# What a faster ramp is worth when the price is falling

## The question and the result

A fab launches an automotive microcontroller whose price declines slowly. Two things can go wrong with the schedule: the launch can slip, or the climb to full good output can take longer. The aim is to find the present value of the product's revenue and to compare the cost of these two kinds of lateness.

**Conventions.** Time $t$ runs in years from a fixed calendar date. At $t=0$ the price per good unit is $p$, and all values are discounted to that date.

- The price at time $t$ is $p\,e^{-gt}$. It follows the calendar, whether or not the product has been launched.
- Money received at time $t$ is multiplied by $e^{-rt}$, so $r$ is a continuously compounded discount rate.
- Good output is zero before the launch at $t=d$. From then on its rate is $Q\left[1-e^{-(t-d)/\tau}\right]$.
- Every good unit is sold when it is made, and sales continue without an end date.
- Revenue is counted, costs are not.

With the combined rate $k=g+r>0$, the result is

$$V=\frac{pQ\,e^{-kd}}{k(1+k\tau)},\qquad \frac{-\partial V/\partial d}{-\partial V/\partial \tau}=1+k\tau .$$

A small added launch delay therefore costs more than an equal small addition to $\tau$, by the factor $1+k\tau$. Setting $r=0$ gives the undiscounted lifetime revenue, with $k=g$ throughout.

The numbers below belong to a model product. All its parameters are assumed:

| Symbol | Meaning | Assumed value |
|---|---|---|
| $p$ | price at $t=0$ | 4 dollars |
| $Q$ | full good output | 10 million units per year |
| $g$ | price erosion rate | 0.05 per year |
| $r$ | discount rate | 0.08 per year |
| $d$ | launch date | 0.5 years |
| $\tau$ | ramp time constant | 0.75 years |

## Derivation 1: add up the revenue over time

### Step 1: write the integral

In a short interval $dt$ after launch, the fab sells $Q[1-e^{-(t-d)/\tau}]\,dt$ units at the price $p\,e^{-gt}$. Discounting multiplies the proceeds by $e^{-rt}$. The two exponentials combine, and

$$V=\int_d^\infty pQ\,e^{-kt}\left[1-e^{-(t-d)/\tau}\right]dt .$$

> **Predict.** The launch date $d$ appears in the lower limit and in the ramp. Which change of variable gathers it into a single factor?

Measure time from launch: $u=t-d$. Then $e^{-kt}=e^{-kd}e^{-ku}$, and the lower limit becomes zero:

$$V=pQ\,e^{-kd}\int_0^\infty e^{-ku}\left[1-e^{-u/\tau}\right]du .$$

The launch date now acts through the factor $e^{-kd}$. The remaining integral describes the ramp.

### Step 2: evaluate it

> **Predict.** Multiply out the bracket. What does each of the two terms mean?

The first term is the revenue of a product that starts at full output on its launch date. The second is the revenue missing because output has to climb:

$$\int_0^\infty e^{-ku}\,du=\frac1k,\qquad \int_0^\infty e^{-(k+1/\tau)u}\,du=\frac{1}{k+1/\tau}=\frac{\tau}{1+k\tau}.$$

Both integrals converge because $k>0$ and $\tau>0$. Their difference is

$$\frac1k-\frac{\tau}{1+k\tau}=\frac{1+k\tau-k\tau}{k(1+k\tau)}=\frac{1}{k(1+k\tau)} .$$

Multiplying by $pQ\,e^{-kd}$ gives the stated $V$.

For the model product $k=$ 0.130 per year and $V=$ 262.7 million dollars. The undiscounted lifetime revenue, found with $r=0$, is 752.0 million dollars.

### Step 3: compare the two kinds of lateness

> **Predict.** $V$ is a product of factors. What should you do before differentiating?

Take the logarithm:

$$\ln V=\ln(pQ)-kd-\ln k-\ln(1+k\tau).$$

The derivatives follow term by term:

$$-\frac{1}{V}\frac{\partial V}{\partial d}=k,\qquad -\frac{1}{V}\frac{\partial V}{\partial\tau}=\frac{k}{1+k\tau}.$$

Dividing the first by the second gives $1+k\tau$, which completes the first derivation.

In money, the two marginal costs are

$$C_d=kV=\frac{pQ\,e^{-kd}}{1+k\tau},\qquad C_\tau=\frac{kV}{1+k\tau}=\frac{pQ\,e^{-kd}}{(1+k\tau)^2}.$$

For the model product these rates are 2.85 million dollars per month of launch delay and 2.59 million dollars per month added to $\tau$. Their ratio is 1.097.

> **Predict.** Let the price erosion and the discount rate both shrink towards zero. $V$ grows without bound. Does the cost of a delay do the same?

It does not. As $k\to0$, both $C_d$ and $C_\tau$ tend to $pQ$, the revenue rate at full output. In this limit a small delay costs the full-output revenue of the time lost, and the two kinds of lateness cost the same.

## Derivation 2: value the state of the line

The second method needs neither the explicit ramp curve nor the revenue integral of the first. It asks what the business is worth at a given moment, and requires that this worth be consistent from one moment to the next.

### Step 1: describe the state

Let $\pi(t)$ be the current price and $q(t)$ the current rate of good output. After launch they obey

$$\frac{d\pi}{dt}=-g\pi,\qquad \frac{dq}{dt}=\frac{Q-q}{\tau},\qquad q(d)=0 .$$

The second equation says that the gap to full output closes at a rate proportional to the gap. Let $W(t)$ be the value of all revenue after time $t$, expressed in money of time $t$.

### Step 2: balance the value over a short interval

> **Predict.** During $dt$ the owner collects some revenue and still holds the rest of the business. How are $W(t)$ and $W(t+dt)$ related?

To first order in $dt$,

$$W(t)=\pi q\,dt+(1-r\,dt)\,W(t+dt).$$

Expanding $W(t+dt)=W+\dot W\,dt$ and keeping the terms of first order gives

$$\dot W=rW-\pi q .$$

### Step 3: find the form of the value

> **Predict.** Double the price, and the value doubles. The output law is linear in $q$ and $Q$. What form of $W$ should you try?

Try a value proportional to price and linear in the two output rates:

$$W=\pi(\alpha q+\beta Q),$$

with constants $\alpha$ and $\beta$, both measured in years. Differentiating and inserting the two laws of motion gives

$$\dot W=-g\pi(\alpha q+\beta Q)+\pi\alpha\,\frac{Q-q}{\tau}.$$

The balance requires this to equal $r\pi(\alpha q+\beta Q)-\pi q$. Divide by $\pi$ and match the coefficients of $q$ and $Q$:

$$\left(k+\frac1\tau\right)\alpha=1,\qquad k\beta=\frac{\alpha}{\tau}.$$

The differential problem has become two algebraic equations, with the solution

$$\alpha=\frac{\tau}{1+k\tau},\qquad \beta=\frac{1}{k(1+k\tau)}.$$

> **Predict.** What must $\alpha+\beta$ equal if the line already runs at full output?

With $q=Q$ the output stays constant, and the value of a constant output under the combined rate $k$ is $\pi Q/k$. The sum should be $1/k$, and it is:

$$\alpha+\beta=\frac{k\tau+1}{k(1+k\tau)}=\frac1k .$$

### Step 4: rule out other solutions

The balance is a first-order equation, so its other solutions differ from this one by a term $Ce^{rt}$. Discounted to $t=0$, that term is the constant $C$.

The discounted value of the remaining revenue cannot keep such a constant. Output never exceeds $Q$, so revenue after time $t$ is worth at most $pQ\,e^{-kt}/k$ at date zero, and this bound tends to zero. The discounted trial solution also tends to zero, because $\pi e^{-rt}=p\,e^{-kt}$ while $q$ stays bounded. Hence $C=0$.

### Step 5: evaluate at launch

At launch $q=0$ and $\pi=p\,e^{-gd}$, so $W(d)=p\,e^{-gd}\beta Q$. Discounting from $d$ to date zero multiplies this by $e^{-rd}$:

$$V=pQ\,e^{-kd}\beta=\frac{pQ\,e^{-kd}}{k(1+k\tau)} .$$

### Step 6: obtain the two costs from the balance

> **Predict.** Postpone the launch by $\delta$. What changes in the state at launch, and what stays the same?

The line again starts from $q=0$ and has the same $\beta$. The price at launch is lower by the factor $e^{-g\delta}$, and the value is discounted over an extra time $\delta$. Thus $V$ becomes $V e^{-k\delta}$, and the marginal cost of delay is $kV$.

A change in $\tau$ leaves the price at launch alone and alters $\beta$. The reciprocal of $\beta$ is linear in $\tau$:

$$\frac1\beta=k+k^2\tau\quad\Longrightarrow\quad -\frac{1}{\beta}\frac{d\beta}{d\tau}=k^2\beta=\frac{k}{1+k\tau}.$$

The marginal cost of added $\tau$ is therefore $kV/(1+k\tau)$. The ratio of the two costs is again $1+k\tau$, which completes the second derivation.

## Why the delay costs more

Picture full output as many thin slices of capacity, each of which switches on at its own lag $s$ after launch and then runs steadily. The ramp $1-e^{-u/\tau}$ is reproduced if the share of slices with lag between $s$ and $s+ds$ is $e^{-s/\tau}ds/\tau$. The mean lag is then $\tau$.

> **Predict.** A launch delay moves every slice by the same amount. How does a longer $\tau$ move them?

Raising $\tau$ by $d\tau$ stretches all lags in proportion, so a slice with lag $s$ moves by $(s/\tau)\,d\tau$. The plain average of this shift is $d\tau$, the same as for a delay of length $d\tau$. But a slice that starts later is worth less, by the factor $e^{-ks}$. The average shift weighted by value is

$$d\tau\;\frac{\int_0^\infty (s/\tau)\,e^{-(k+1/\tau)s}ds}{\int_0^\infty e^{-(k+1/\tau)s}ds}=\frac{d\tau}{1+k\tau}.$$

The longer ramp places its largest shifts on the slices with the least value. This is the origin of the factor $1+k\tau$.

## A faster ramp in finite steps

The marginal costs describe small changes. For a project that cuts the time constant from $\tau_1$ to $\tau_2<\tau_1$, subtract the two values:

$$\Delta V=\frac{pQ\,e^{-kd}}{k}\left[\frac{1}{1+k\tau_2}-\frac{1}{1+k\tau_1}\right]=\frac{pQ\,e^{-kd}(\tau_1-\tau_2)}{(1+k\tau_1)(1+k\tau_2)} .$$

> **Predict.** Suppose the faster ramp requires a later launch. How much later can it be before the gain is gone?

The break-even slip $\delta$ satisfies $e^{-k\delta}/(1+k\tau_2)=1/(1+k\tau_1)$, so

$$\delta=\frac1k\ln\frac{1+k\tau_1}{1+k\tau_2}=\int_{\tau_2}^{\tau_1}\frac{d\tau}{1+k\tau}<\tau_1-\tau_2 .$$

The inequality holds because the integrand is below one. A launch slip as long as the cut in $\tau$ would therefore lose money.

In the model product, take $\tau_1=$ 0.75 years and an assumed improved value $\tau_2=$ 0.5 years. The gain is 8.02 million dollars. The cut in $\tau$ is 3 months, and the break-even slip is 2.77 months.

## What if sales have an end date?

Let sales stop at the calendar date $T$, and write $L=T-d$ and $b=k+1/\tau$. Stopping the integral of the first derivation at $u=L$ gives

$$V_T=pQ\,e^{-kd}\left[\frac{1-e^{-kL}}{k}-\frac{1-e^{-bL}}{b}\right].$$

> **Predict.** Does the end date change the ratio of the two costs as strongly as it changes the value?

Differentiate with $T$ held fixed, and use $b\tau=1+k\tau$:

$$-\frac{\partial V_T}{\partial d}=\frac{pQ\,e^{-kd}}{1+k\tau}\left(1-e^{-bL}\right),$$

$$-\frac{\partial V_T}{\partial\tau}=\frac{pQ\,e^{-kd}}{(1+k\tau)^2}\left[1-(1+bL)e^{-bL}\right].$$

The corrections to both costs decay as $e^{-bL}$, apart from the factor $1+bL$, while the value itself contains the slower $e^{-kL}$. For an assumed end date $T=$ 15 years, the model product loses 16.7 percent of its endless-sales value. The cost ratio agrees with $1+k\tau$ to within one part in a million.

The outcome is different if the end date moves with the launch, so that the sales life $L$ is fixed. A delay then multiplies $V_T$ by $e^{-k\delta}$ and costs $kV_T$ per unit time. The cost of added $\tau$ is the same as before. With the same $L$, the ratio of delay cost to ramp cost is now 0.915, which is below one. In this case the slower ramp is the more expensive kind of lateness. The ranking thus depends on whether a late launch shortens the sales life or shifts it.

The plot below shows the ratio of delay cost to ramp cost against the end date $T$ planned before any slip, with $k=$ 0.130 per year, $\tau=$ 0.75 years and $d=$ 0.5 years held fixed. If the end date stays put, the ratio is above one throughout and soon settles at $1+k\tau$. If the end date moves with the launch, the ratio climbs slowly from far below one and passes one only for a planned end date later than the model product's 15 years.

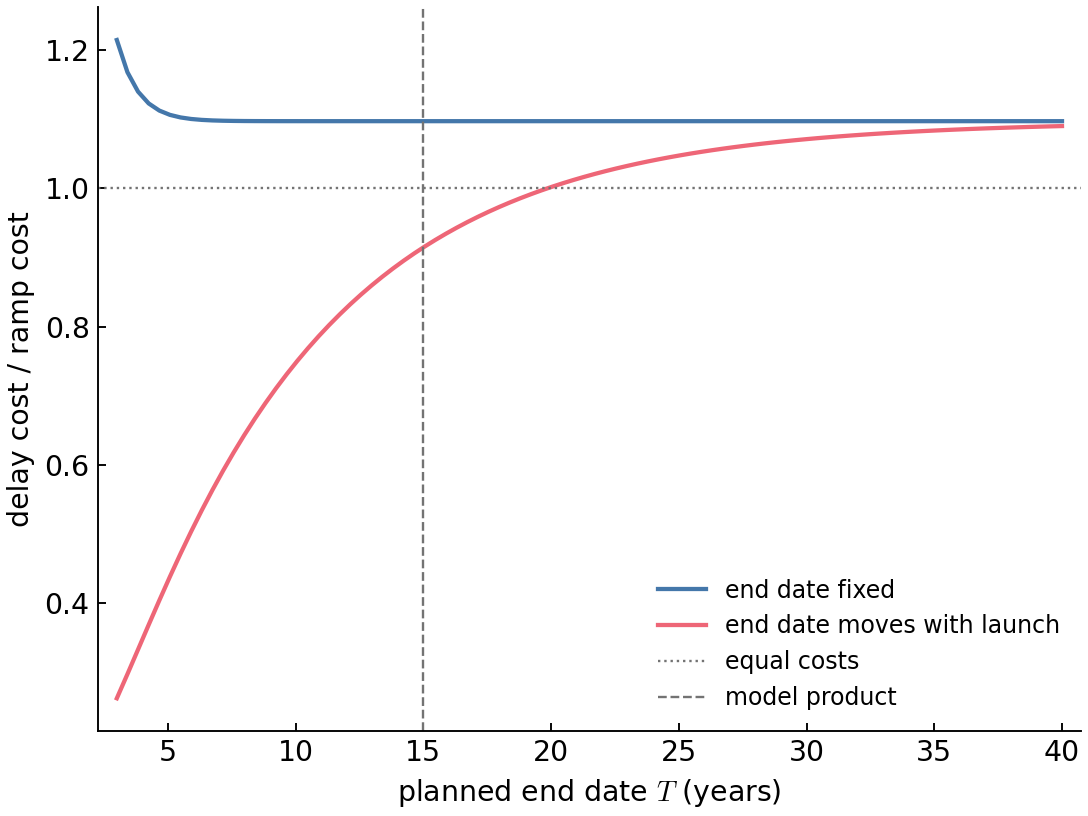

## What each route assumes

**Both routes** assume that:

- the price follows the calendar and does not respond to the volume sold;
- $g$, $r$, $Q$ and $\tau$ are constants, and $\tau$ does not depend on $d$;
- all good output is sold at once, and sales have no end date;
- $k=g+r$ is positive. Undiscounted revenue therefore needs $g>0$.

**The first route** assumes that the whole output curve is known as a function of time, and that its discounted integral converges. It does not need a law of motion. Another output curve can be put into the same integral, and an end date enters as a changed upper limit.

**The second route** assumes that the current price and output determine the future, through linear laws with constant coefficients. It also needs a condition at late times, which removed the term $Ce^{rt}$. In return it gives the value from any starting output, not just from zero.

## Check yourself

**Problem.** Qualified pilot capacity lets the model product launch at one quarter of full output. The remaining gap closes with the same $\tau$. How much present value does this head start add?

> **Predict.** Which of the two constants, $\alpha$ or $\beta$, answers the question?

**Solution.** The value at launch is $\pi(\alpha q+\beta Q)$, and the head start changes $q$ from $0$ to $Q/4$. The added present value is

$$p\,e^{-kd}\,\alpha\,\frac Q4=\frac{pQ\,e^{-kd}}{4}\,\frac{\tau}{1+k\tau},$$

which is 6.40 million dollars. In money of the launch date, one extra unit of output rate at launch is worth as much as $\alpha$ years of sales at that rate and at the launch price. The advantage fades as $e^{-u/\tau}$, which by itself adds up to $\int_0^\infty e^{-u/\tau}du=\tau$. The constant $\alpha$ is shorter than $\tau$ because the extra units made after launch are sold at a lower price and discounted, which puts the factor $e^{-ku}$ into this integral.